# Oxygen-pressure limit for a germanium nanocrystal in silica

Dear colleague,

A germanium crystal of radius $r$ in silica resists oxidation to dissolved GeO₂ if and only if the oxygen pressure satisfies

$$
\frac{p}{p^\circ}<a\,\exp\!\left(\frac{\Delta G_f}{RT}\right)\exp\!\left(-\frac{2\gamma v}{r k_BT}\right). \tag{1}
$$

Here $p$ is the oxygen partial pressure, $a$ the activity of GeO₂ in the silica, $\gamma$ the energy per area of the Ge/silica interface and $v$ the volume per Ge atom. $R$ is the gas constant, $k_B=R/N_A$, and $p^\circ$ is the standard pressure, 100 kPa. "Resists oxidation" means that a small loss of Ge atoms from the crystal raises the Gibbs energy of the whole system. The derivation below also shows what this criterion implies for growth and for complete oxidation.

## Premises and conventions

The reaction is

$$
\mathrm{Ge(crystal)}+\mathrm{O_2(gas)}\rightarrow \mathrm{GeO_2(dissolved\ in\ silica)}. \tag{2}
$$

1. **Surroundings.** Temperature $T$ and total pressure $p^\circ$ are fixed. Oxygen behaves as an ideal gas, and the oxygen next to the crystal has the same chemical potential as the gas. The value of $p$ therefore applies at the crystal surface.
2. **Reservoirs.** The gas and the silica are large enough for $p$ and $a$ to stay constant while the crystal gains or loses atoms. Reaction (2), in either direction, is the only exchange considered.
3. **Crystal.** It is a sphere of pure, incompressible germanium, in the phase to which $\Delta G_f$ refers.
4. **Interface.** It contributes $\gamma A$ to the Gibbs energy, where $A$ is its area. The value of $\gamma$ is positive and independent of direction, radius, $p$ and $a$.
5. **Matrix.** The silica follows the changing crystal volume without storing elastic energy, and remains at the pressure $p^\circ$.

The formation energy $\Delta G_f<0$ is counted per mole of GeO₂ formed from pure Ge and O₂ at temperature $T$ and pressure $p^\circ$. The activity $a$ is measured relative to the same pure GeO₂ phase. Written with chemical potentials per atom or formula unit, these conventions are

$$
\frac{\Delta G_f}{N_A}=\mu^\circ_{\mathrm{GeO_2}}-\mu^\circ_{\mathrm{Ge}}-\mu^\circ_{\mathrm{O_2}}, \tag{3}
$$

$$
\mu_{\mathrm{GeO_2}}=\mu^\circ_{\mathrm{GeO_2}}+k_BT\ln a,\qquad
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+k_BT\ln\frac{p}{p^\circ}. \tag{4}
$$

## Step 1: the energy of a crystal with N atoms

Let $f$ be the Helmholtz energy per atom of bulk germanium. Because the crystal is incompressible, $f$ and $v$ do not change when the curved interface raises the pressure inside it. The crystal and its interface have Helmholtz energy $Nf+\gamma A$. The work needed to make room for the crystal against the surrounding pressure is $p^\circ Nv$. Their sum is

$$
N(f+p^\circ v)+\gamma A=N\mu^\circ_{\mathrm{Ge}}+\gamma A, \tag{5}
$$

since $f+p^\circ v$ is the chemical potential of bulk germanium at $p^\circ$.

Now compare two states containing the same total numbers of Ge and O atoms. In the first, $N$ germanium atoms form the crystal and $N$ oxygen molecules are in the gas. In the second, all of them have become $N$ units of dissolved GeO₂. The first state minus the second gives

$$
G(N)-G(0)=N\left(\mu^\circ_{\mathrm{Ge}}+\mu_{\mathrm{O_2}}-\mu_{\mathrm{GeO_2}}\right)+\gamma A. \tag{6}
$$

It is convenient to name the cost of oxidising one atom from a flat, bulk piece of germanium:

$$
s=\mu_{\mathrm{GeO_2}}-\mu^\circ_{\mathrm{Ge}}-\mu_{\mathrm{O_2}}. \tag{7}
$$

Inserting (3) and (4) gives

$$
s=\frac{\Delta G_f}{N_A}+k_BT\ln a-k_BT\ln\frac{p}{p^\circ}. \tag{8}
$$

Equation (6) then becomes

$$
G(N)-G(0)=\gamma A-Ns. \tag{9}
$$

The interface term favours oxidation, because the interface disappears with the crystal. A positive $s$ opposes oxidation.

## Step 2: the interface energy released per atom

For a sphere,

$$
N=\frac{4\pi r^3}{3v},\qquad A=4\pi r^2. \tag{10}
$$

Differentiating both with respect to $r$ gives $dN/dr=4\pi r^2/v$ and $dA/dr=8\pi r$. Their quotient is

$$
\frac{dA}{dN}=\frac{8\pi r}{4\pi r^2/v}=\frac{2v}{r}. \tag{11}
$$

The chemical potential of germanium in the crystal is the derivative of (5) with respect to $N$:

$$
\mu_{\mathrm{Ge}}(r)=\mu^\circ_{\mathrm{Ge}}+\frac{2\gamma v}{r}. \tag{12}
$$

An atom in a small crystal thus has a higher chemical potential than one in the bulk. It gives more energy back on leaving, so a lower oxygen pressure is needed to hold it. This fixes the sign of the last exponent in (1).

The derivative treats $N$ as continuous. Removing one whole atom changes the area by $A(N)-A(N-1)$, with $A$ proportional to $N^{2/3}$. Expansion in $1/N$ gives

$$
\frac{A(N)-A(N-1)}{dA/dN}=\frac{3N}{2}\left[1-\left(1-\frac1N\right)^{2/3}\right]=1+\frac{1}{6N}+\dots \tag{13}
$$

The numerical illustration evaluates this correction for your crystal.

## Step 3: the pressure limit

Oxidation lowers $N$. The change in Gibbs energy per atom oxidised is therefore $-dG/dN$. From (9) and (11),

$$
D(r)=-\frac{dG}{dN}=s-\frac{2\gamma v}{r}. \tag{14}
$$

If $D>0$, a small loss of atoms raises the Gibbs energy and the crystal resists it. If $D<0$, oxidation lowers the Gibbs energy from the start. Written out with (8), the condition $D>0$ is

$$
\frac{\Delta G_f}{N_A}+k_BT\ln a-k_BT\ln\frac{p}{p^\circ}-\frac{2\gamma v}{r}>0. \tag{15}
$$

Move the pressure term to the right and divide by the positive quantity $k_BT$. Since $N_Ak_B=R$,

$$
\ln\frac{p}{p^\circ}<\ln a+\frac{\Delta G_f}{RT}-\frac{2\gamma v}{rk_BT}. \tag{16}
$$

The exponential function increases with its argument, so exponentiating preserves the inequality and gives (1). Each step can be reversed, which proves the "if and only if" for $D\ne0$. The borderline case $D=0$ is settled in the next step.

Two pressures now deserve names:

$$
p_\infty=p^\circ a\,e^{\Delta G_f/RT},\qquad
p_r=p_\infty e^{-2\gamma v/(rk_BT)}. \tag{17}
$$

The first is the limit for a flat interface, and the second is the limit for your crystal. Equation (8) takes the compact form

$$
s=k_BT\ln\frac{p_\infty}{p}. \tag{18}
$$

## Step 4: what happens on either side of the limit

Differentiating (14) once more, with $dr/dN=v/(4\pi r^2)$, gives

$$
\frac{d^2G}{dN^2}=-\frac{2\gamma v}{r^2}\,\frac{v}{4\pi r^2}=-\frac{\gamma v^2}{2\pi r^4}<0. \tag{19}
$$

At $p=p_r$ the first derivative vanishes and the second is negative, so the Gibbs energy has a maximum. A small loss of atoms then lowers it. The borderline case does not resist oxidation, and the inequality in (1) is strict.

The maximum also tells you how to read the word "stable". Below $p_r$, losing atoms costs energy, but gaining them releases energy. The crystal tends to grow by the reverse of reaction (2), taking germanium from the dissolved GeO₂ and releasing O₂. Condition (1) therefore separates shrinkage from growth at fixed $p$ and $a$. It does not describe a crystal at rest at a preferred size.

For a given pressure $p<p_\infty$, setting $D=0$ gives the dividing radius

$$
r^*=\frac{2\gamma v}{s}=\frac{2\gamma v}{k_BT\ln(p_\infty/p)}. \tag{20}
$$

Crystals larger than $r^*$ resist oxidation, while smaller ones oxidise. In a sample with a spread of sizes, the smallest crystal you want to keep sets the pressure. For $p\ge p_\infty$, $s$ is zero or negative, $D$ is negative at every radius, and crystals of all sizes oxidise.

## Step 5: resistance to complete oxidation

Criterion (1) concerns a small loss of atoms. A separate question is whether removing the entire crystal would lower the Gibbs energy. Equation (9), together with $A/N=3v/r$ from (10), gives

$$
G(0)-G(N)=N\left(s-\frac{3\gamma v}{r}\right). \tag{21}
$$

Complete oxidation raises the Gibbs energy if $s>3\gamma v/r$, which by (18) means

$$
p<p_{\mathrm{all}}=p_\infty e^{-3\gamma v/(rk_BT)}. \tag{22}
$$

The factor 3 replaces 2 because (21) averages the released interface energy over all atoms, including the last ones, which leave a much smaller crystal. Since $p_{\mathrm{all}}<p_r$, there is a window $p_{\mathrm{all}}<p<p_r$. In it the crystal resists the first losses, although its complete oxidation would lower the Gibbs energy.

The barrier protecting a crystal in this window is the energy at $r^*$ minus the energy at $r$. With $s=2\gamma v/r^*$, equation (9) reads

$$
G(N)-G(0)=4\pi\gamma\left(r^2-\frac{2r^3}{3r^*}\right). \tag{23}
$$

Taking the difference and factorising gives

$$
B=4\pi\gamma\left(\frac{r^{*2}}{3}-r^2+\frac{2r^3}{3r^*}\right)
=\frac{4\pi\gamma}{3r^*}(r-r^*)^2(2r+r^*). \tag{24}
$$

At $p=p_r$ one has $r^*=r$, and the barrier vanishes. At $p=p_{\mathrm{all}}$, the equality $s=3\gamma v/r$ gives $r^*=2r/3$, and hence

$$
B_{\mathrm{all}}=\frac{16\pi}{27}\gamma r^2. \tag{25}
$$

A pressure just below $p_r$ therefore satisfies (1) but leaves little barrier. Lowering the pressure reduces $r^*$ and raises $B$.

## Numerical illustration

Take a crystal of radius 2 nm in SiO₂ at 800 °C, or 1073.15 K, with GeO₂ activity 0.01. The remaining parameters are assumed for a model crystal: $\Delta G_f=$ −380 kJ/mol at this temperature, $\gamma=$ 1.0 J/m² and $v=$ 0.023 nm³. The pressures below are results of this model.

By (10), the crystal contains 1460 atoms. The one-atom correction $1/(6N)$ in (13) is 1.14 × 10⁻⁴, as a fraction of the interface term.

At the limit, (16) becomes an equality. Multiplied by $k_BT$, it gives the oxygen chemical potential relative to its standard value as a sum of three terms:

| Contribution to $k_BT\ln(p_r/p^\circ)$ | Value (eV) |
|---|---:|
| Formation of GeO₂, $\Delta G_f/N_A$ | -3.938 |
| Dilution in silica, $k_BT\ln a$ | -0.426 |
| Curvature, $-2\gamma v/r$ | -0.144 |
| Sum | -4.508 |

The flat-interface limit is $p_\infty=$ 3.19 × 10⁻¹⁶ Pa. Curvature multiplies it by 0.212, so the limit for the crystal is

$p_r=$ **6.76 × 10⁻¹⁷ Pa**.

Complete oxidation raises the Gibbs energy below $p_{\mathrm{all}}=$ 3.11 × 10⁻¹⁷ Pa. At that pressure, the barrier (25) is 503 $k_BT$.

Crystal radius $r$ is varied in the plot of the three pressures, with the temperature fixed at 800 °C, the GeO₂ activity at 0.01, and $\Delta G_f$, $\gamma$ and $v$ at the assumed values above. Both $p_r$ and $p_{\mathrm{all}}$ fall steeply towards small radii and approach $p_\infty$ from below for large ones. Between these two curves lies the window in which a crystal resists the first losses, although its complete oxidation would lower the Gibbs energy.

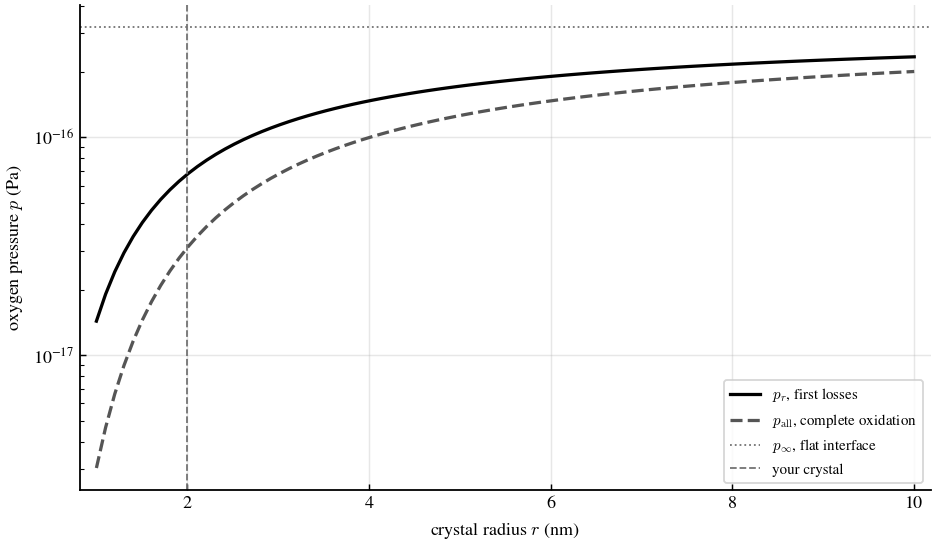

When you replace the assumed formation energy by your own value, equation (17) gives the correction directly. Making $\Delta G_f$ less negative by 10 kJ/mol, for example, multiplies all three pressures by 3.07.